RETARDATION OF TRENCH RINSING BY REVERSIBLE WALL ADSORPTION

THE CLAIM

Lecturer: Take a trench of width w and depth L, so long in the third direction that nothing varies along it. Water fills it. Fluoride is dissolved in the water at concentration C and adsorbed on the two hafnium oxide sidewalls, Γ ions per unit wall area. Exchange with the wall is rapid and linear, Γ = K C, where K is a length. Write

R = 1 + 2·K/w.

The claim has two parts. Fluoride spreads along the depth with D_eff = D/R, where D is its diffusion coefficient in the water. The time to clear the trench to a chosen fraction of its initial content is R times the time with inert walls.

Student: I don't see why there is any delay. The adsorption is reversible, so every ion that lands on the wall comes off again.

Lecturer: It comes off at the depth where it landed, and it made no progress while it sat there. The delay is that waiting time. I will derive R twice: first by balancing amounts in a slice of the trench, then by following a single ion.

Student: Under which conditions?

Lecturer: Let z run from the mouth, z = 0, to the bottom, z = L, and let x run across the gap from −w/2 to w/2. These premises serve both routes:

- The rinse holds C = 0 at the mouth.
- The bottom neither adsorbs fluoride nor lets it through.
- Adsorbed ions do not move along the wall.
- The water in the trench is at rest and no electric field acts, so dissolved fluoride obeys Fick's law with constant D.
- At t = 0 the water has the uniform concentration C₀, and the walls are in equilibrium with it.

FIRST ROUTE: BALANCE IN A SLICE

Lecturer: Take the slice between z and z + dz, per unit length of trench. Let C be uniform across the gap for now. The water in the slice holds w C dz. Each wall holds K C dz, and there are two walls. The content per unit depth is therefore

N = (w + 2·K) C = w R C.

Transport along the depth happens in the water, through the width w. The flow toward larger z is

J = −D w ∂C/∂z.

The content changes by the difference between inflow and outflow, ∂N/∂t = −∂J/∂z, so

w R ∂C/∂t = D w ∂²C/∂z².

Dividing by w R gives

∂C/∂t = (D/R) ∂²C/∂z².

This is the diffusion equation with D_eff = D/R.

Student: Then the flow should also drop by the factor R. But suppose I hold C₀ at one end of an open slot of length L and zero at the other. In the steady state the walls are loaded and take up nothing more. Your J gives D w C₀/L, with no K in it.

Lecturer: That is right, and it agrees with the equation. At a given gradient of C, the flow contains D. At a given gradient of the content N, it contains D_eff:

J = −D w ∂C/∂z = −(D/R) ∂N/∂z.

The walls leave the steady flow as it is and enlarge the content that this flow has to carry out. Rinsing empties a store, so its duration contains R.

Student: You still owe me the clearing time.

Lecturer: Introduce the reduced time t' = t/R. Then ∂/∂t = (1/R) ∂/∂t', and the equation becomes

∂C/∂t' = D ∂²C/∂z².

That is the equation for inert walls. The conditions at the mouth and at the bottom contain no time, and the initial concentration is the same. So the concentration at time t with adsorbing walls equals the concentration at time t/R with inert walls. The content is proportional to C at every depth, so the remaining fraction S of the content obeys

S(t) = S₀(t/R),

where S₀ belongs to inert walls. If S₀ reaches the fraction f at time t₀, then S reaches f at R t₀.

Student: Give me S₀, so that I can get a time out of this.

Lecturer: The functions sin(k_n z) with k_n = (n + 1/2)π/L and n = 0, 1, 2, … vanish at the mouth and have zero slope at the bottom. Each decays as exp(−k_n² D t). They are orthogonal on the depth, with ∫ sin²(k_n z) dz = L/2 and ∫ sin(k_n z) dz = 1/k_n, both from 0 to L. The uniform start C₀ therefore has the coefficients 2C₀/(k_n L). Averaging each sine over the depth gives another factor 1/(k_n L), so

S₀(t) = Σ 2/(k_n L)² exp(−k_n² D t)
      = Σ 8/[π²(2n + 1)²] exp[−(2n + 1)² π² D t/(4L²)].

Every term falls with time, so S₀ passes each fraction f between 1 and 0 once.

Now a model trench with w = 30 nm and L = 600 nm, to be cleared to the fraction f = 0.01. I assume K = 60 nm and D = 10⁻⁹ m²/s, so the times belong to this model. With the sum taken from n = 0 to n = 9:

Retardation factor: R = 5
Inert walls: D t₀/L² = 1.78, t₀ = 0.641 ms
Adsorbing walls: R t₀ = 3.21 ms

Student: You slipped in a uniform concentration across the gap. The walls are releasing fluoride, so C must be higher at the walls than in the middle.

Lecturer: It is. Let us keep the x dependence and see what it does to the slowest mode. Try

C = cosh(κx) sin(kz) exp(−λt), with k = π/(2L).

The diffusion equation in x and z gives

λ = D(k² − κ²).

At the wall x = w/2, the flux into the wall equals the growth of its loading: −D ∂C/∂x = K ∂C/∂t. Inserting the mode gives D κ tanh(κw/2) = K λ, and with λ from above

κ tanh(κw/2) = K(k² − κ²).

The wall at x = −w/2 gives the same condition by symmetry. Set s = κ/k and ε = k w, and divide by k² w:

(s/ε) tanh(εs/2) = (K/w)(1 − s²).

For ε → 0 at fixed K/w, the left side tends to s²/2. Solving for s² gives

s² = (2·K/w)/(1 + 2·K/w), hence 1 − s² = 1/R.

Since λ = D k²(1 − s²), the decay rate tends to D k²/R. That is the rate from the slice balance.

Student: My trench has a finite ε.

Lecturer: Then keep the next term, tanh u = u − u³/3. The left side becomes s²/2 − ε²s⁴/24, and solving for 1 − s² gives

1 − s² = (1/R)(1 − ε²s⁴/12).

To this order s² = 1 − 1/R may be put into the correction. The rate is then lower than D k²/R by the relative amount

(ε²/12)(1 − 1/R)².

For the model trench this formula gives 3.29 × 10⁻⁴, and the numerical root of the full condition gives 3.29 × 10⁻⁴.

SECOND ROUTE: ONE ION AND ITS TWO CLOCKS

Student: Both of those calculations start from a concentration field. If the field picture misleads us, they fail together.

Lecturer: So drop the field and follow one ion. It is either in the water or on a wall. Let k_a be its probability per unit time of adsorbing while it is in the water, and k_d its probability per unit time of desorbing while it is on a wall. Both are constants, independent of the ion's depth and of its past.

Student: Two new constants, and the claim contains neither.

Lecturer: Equilibrium fixes their ratio. Per unit depth and length of trench, the water holds w C ions and the two walls hold 2·K C. At equilibrium as many ions adsorb as desorb:

k_a w C = 2·k_d K C, so k_a/k_d = 2·K/w.

The probability of finding the ion in the water is therefore

p = k_d/(k_a + k_d) = 1/(1 + 2·K/w) = 1/R.

Now give the ion two clocks. The laboratory clock shows t. The water clock shows τ, the time the ion has spent in the water so far. The ion starts in equilibrium between water and walls, so it is in the water with probability p at every moment, and the mean of τ is

⟨τ⟩ = p t = t/R.

Student: How does that become a diffusion coefficient?

Lecturer: The ion moves along the depth while the water clock runs. In a trench without ends, its mean square displacement for a given τ is 2Dτ. Averaging over τ gives

⟨Δz²⟩ = 2D⟨τ⟩ = 2(D/R)t.

The coefficient in front of 2t is D_eff = D/R.

Student: That is an average. One ion may stick for most of the rinse while another hardly sticks at all. The clearing time depends on the whole distribution.

Lecturer: Then we need the scatter of τ. Let X = 1 while the ion is in the water and X = 0 while it is on a wall, so that τ is the time integral of X. Suppose the ion is in the water now, and let P(u) be the probability that it is in the water after a delay u. Then

dP/du = −k_a P + k_d(1 − P), with P(0) = 1.

With r = k_a + k_d the solution is

P(u) = p + (1 − p) exp(−ru).

The mean product of X at two moments a delay u apart is p P(u). Subtracting p² leaves the covariance p(1 − p) exp(−ru). The variance of τ is the double integral of this covariance over both moments. Pairs with delay u carry the weight 2(t − u), so

Var τ = 2p(1 − p) ∫ (t − u) exp(−ru) du, from 0 to t
      = 2p(1 − p)[t/r − (1 − exp(−rt))/r²].

The subtracted term is positive, which leaves the bound

Var τ ≤ 2p(1 − p) t/r.

At fixed t and fixed R, this goes to zero as the exchange rates grow. By Chebyshev's inequality, the probability that τ differs from t/R by more than any chosen amount goes to zero too. In rapid exchange every ion's water clock runs slow by the same factor R.

Student: And the clearing time?

Lecturer: Let S₀(τ) be the probability that an ion which never adsorbs is still in the trench after a time τ in the water. Adsorption interrupts the path of our ion along the depth and does not alter it. So an ion whose water clock shows τ is still inside with probability S₀(τ). For the calculation, let the sequence of adsorptions and desorptions run on after the ion has left; this does not change whether it has left. Averaging over the sequences gives

S(t) = ⟨S₀(τ)⟩.

S₀ is continuous and lies between 0 and 1, and τ tends to t/R in probability. Hence

S(t) → S₀(t/R).

If inert walls need t₀ to reach the fraction f, adsorbing walls need R t₀. I did not need the form of S₀.

Student: How rapid must "rapid" be?

Lecturer: Divide the bound on the variance by ⟨τ⟩² = t²/R². With r = R k_d the result is

Var τ/⟨τ⟩² ≤ 2(R − 1)/(R k_d t) < 2/(k_d t).

The relative scatter of the water clocks is small when k_d t is much larger than two, with t the clearing time.

TWO FURTHER OBJECTIONS

Student: What if one sidewall is covered with something that does not adsorb?

Lecturer: The slice then holds (w + K)C per unit depth, and R becomes 1 + K/w. The ion picture agrees, because the wall population is then K C in place of 2·K C. The factor two counts the adsorbing walls.

Student: My specification is an amount. I want the same number of fluoride ions left per trench, whether the walls adsorb or not.

Lecturer: Then the factor exceeds R. At equal C₀, the adsorbing trench starts with R times the content of the inert one. To end with the same amount, it must reach the fraction f/R, while the inert trench stops at f. Write t₀(f) for the time at which S₀ reaches f. The adsorbing trench needs

t = R t₀(f/R).

S₀ falls with time, so t₀(f/R) is longer than t₀(f) whenever R > 1. In the model trench this time is 4.38 ms, which is 6.83 times t₀. The factor R compares equal fractions.

The fraction f is varied in the plot of the three clearing times, with w = 30 nm, L = 600 nm, K = 60 nm and D = 10⁻⁹ m²/s held fixed. On the logarithmic time axis, the curve for adsorbing walls at equal fraction stays a constant distance above the one for inert walls, which is the factor R = 5. The curve for equal amounts lies higher still, and approaches the equal-fraction curve as f becomes smaller.

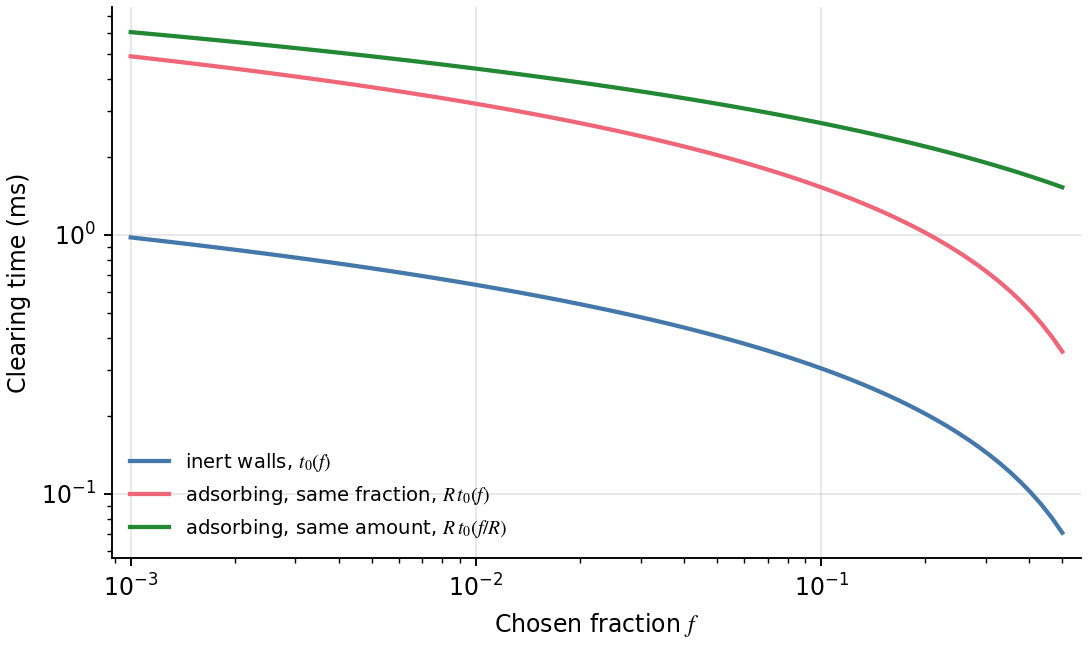

WHAT EACH ROUTE ASSUMES

Student: If both routes end at R, what do I gain from having two?

Lecturer: You see which premise carries which part of the result. Both use the premises I listed at the start, and both use a linear isotherm. In the slice balance, linearity makes the stored amount proportional to C. In the ion picture, it appears as constant k_a and k_d, so that the ions do not influence one another.

The slice balance assumes in addition:

- Each wall is in equilibrium with the water next to it at every moment, Γ = K C.
- The concentration is uniform across the gap. The calculation with cosh(κx) replaces this premise for the slowest mode and recovers the same rate for w/L → 0 at fixed K/w.

The ion picture assumes in addition:

- The chance of adsorbing per unit time is the same for every ion in the water. Position across the gap does not enter, so mixing across the gap must be fast compared with adsorption.
- The ion starts in equilibrium between water and walls. With that start, ⟨τ⟩ = t/R holds for any exchange rates, and so does the mean square displacement 2(D/R)t.
- For the clearing time, k_d t is large, so that the water clocks of all ions agree.

Student: So D_eff as a mean square displacement survives slow exchange, but the factor R in the clearing time was derived for rapid exchange.

Lecturer: Yes. The mean of the water clock gives the first, and the vanishing of its scatter gives the second.